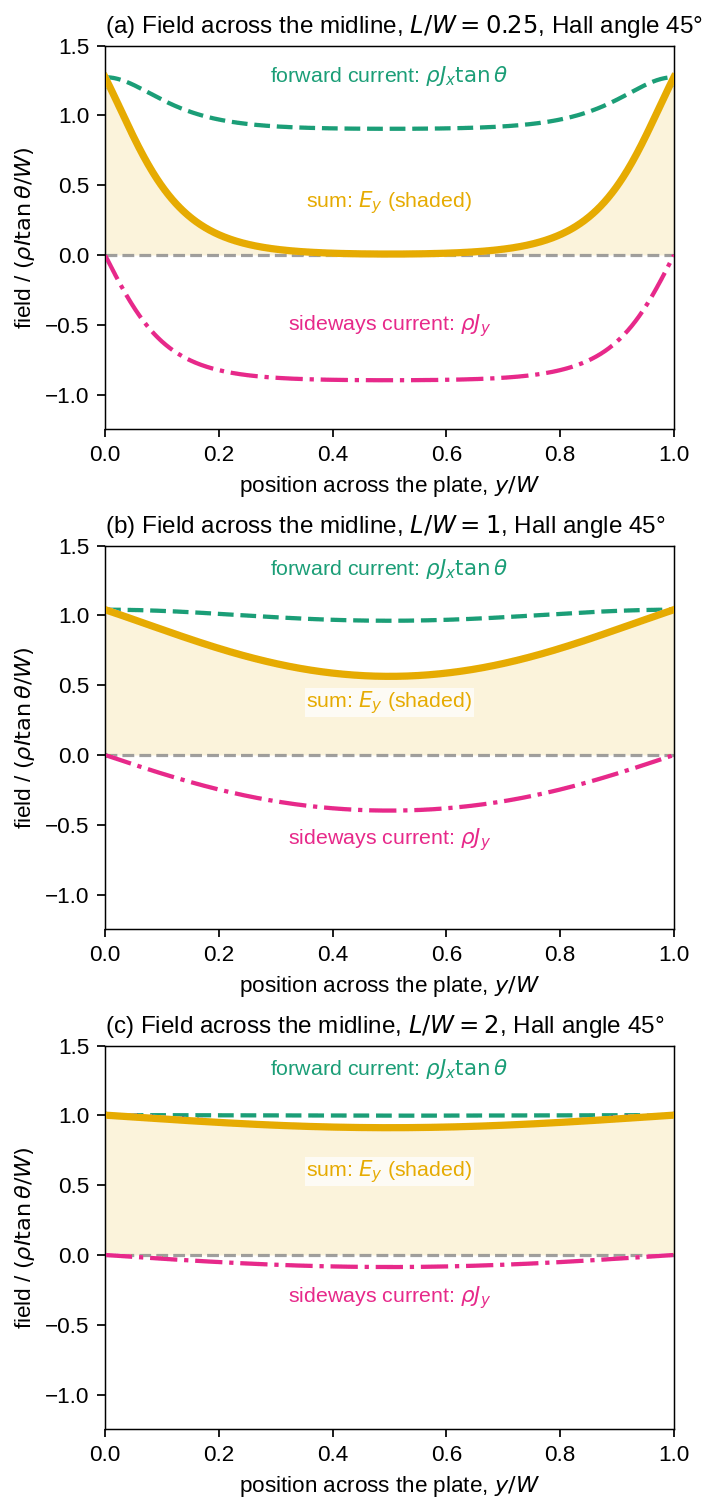

In the familiar long Hall bar, a magnetic field pushes the moving charges sideways. Charge collects on the insulating edges until its electric field balances the push, and the current runs straight. Panel (c), calculated for an ideal uniform plate twice as long as it is wide, comes close: the yellow Hall field $E_y$ almost follows the teal curve.

Now shorten the plate to a quarter of its width, as in (a). The magnetic push remains, but metal contacts cover both ends, and each holds a single potential across the whole width. So close to the metal, hardly any sideways field can build up in the middle. The push goes unbalanced and drives a sideways current, whose magenta term cancels the teal one.

How strongly does the current flow there? At a Hall angle of 45°, $\tan\theta=1$, so teal and magenta show the forward and sideways currents on the same scale. At the centre both have size about 0.9, which makes a total of $0.9\sqrt2\approx1.27$, directed at 45°. Compare this with the teal curve at either edge, where the sideways current is zero. Across this midline the current only turns; its strength stays the same. The Hall field survives near the edges because insulation forces the current straight there.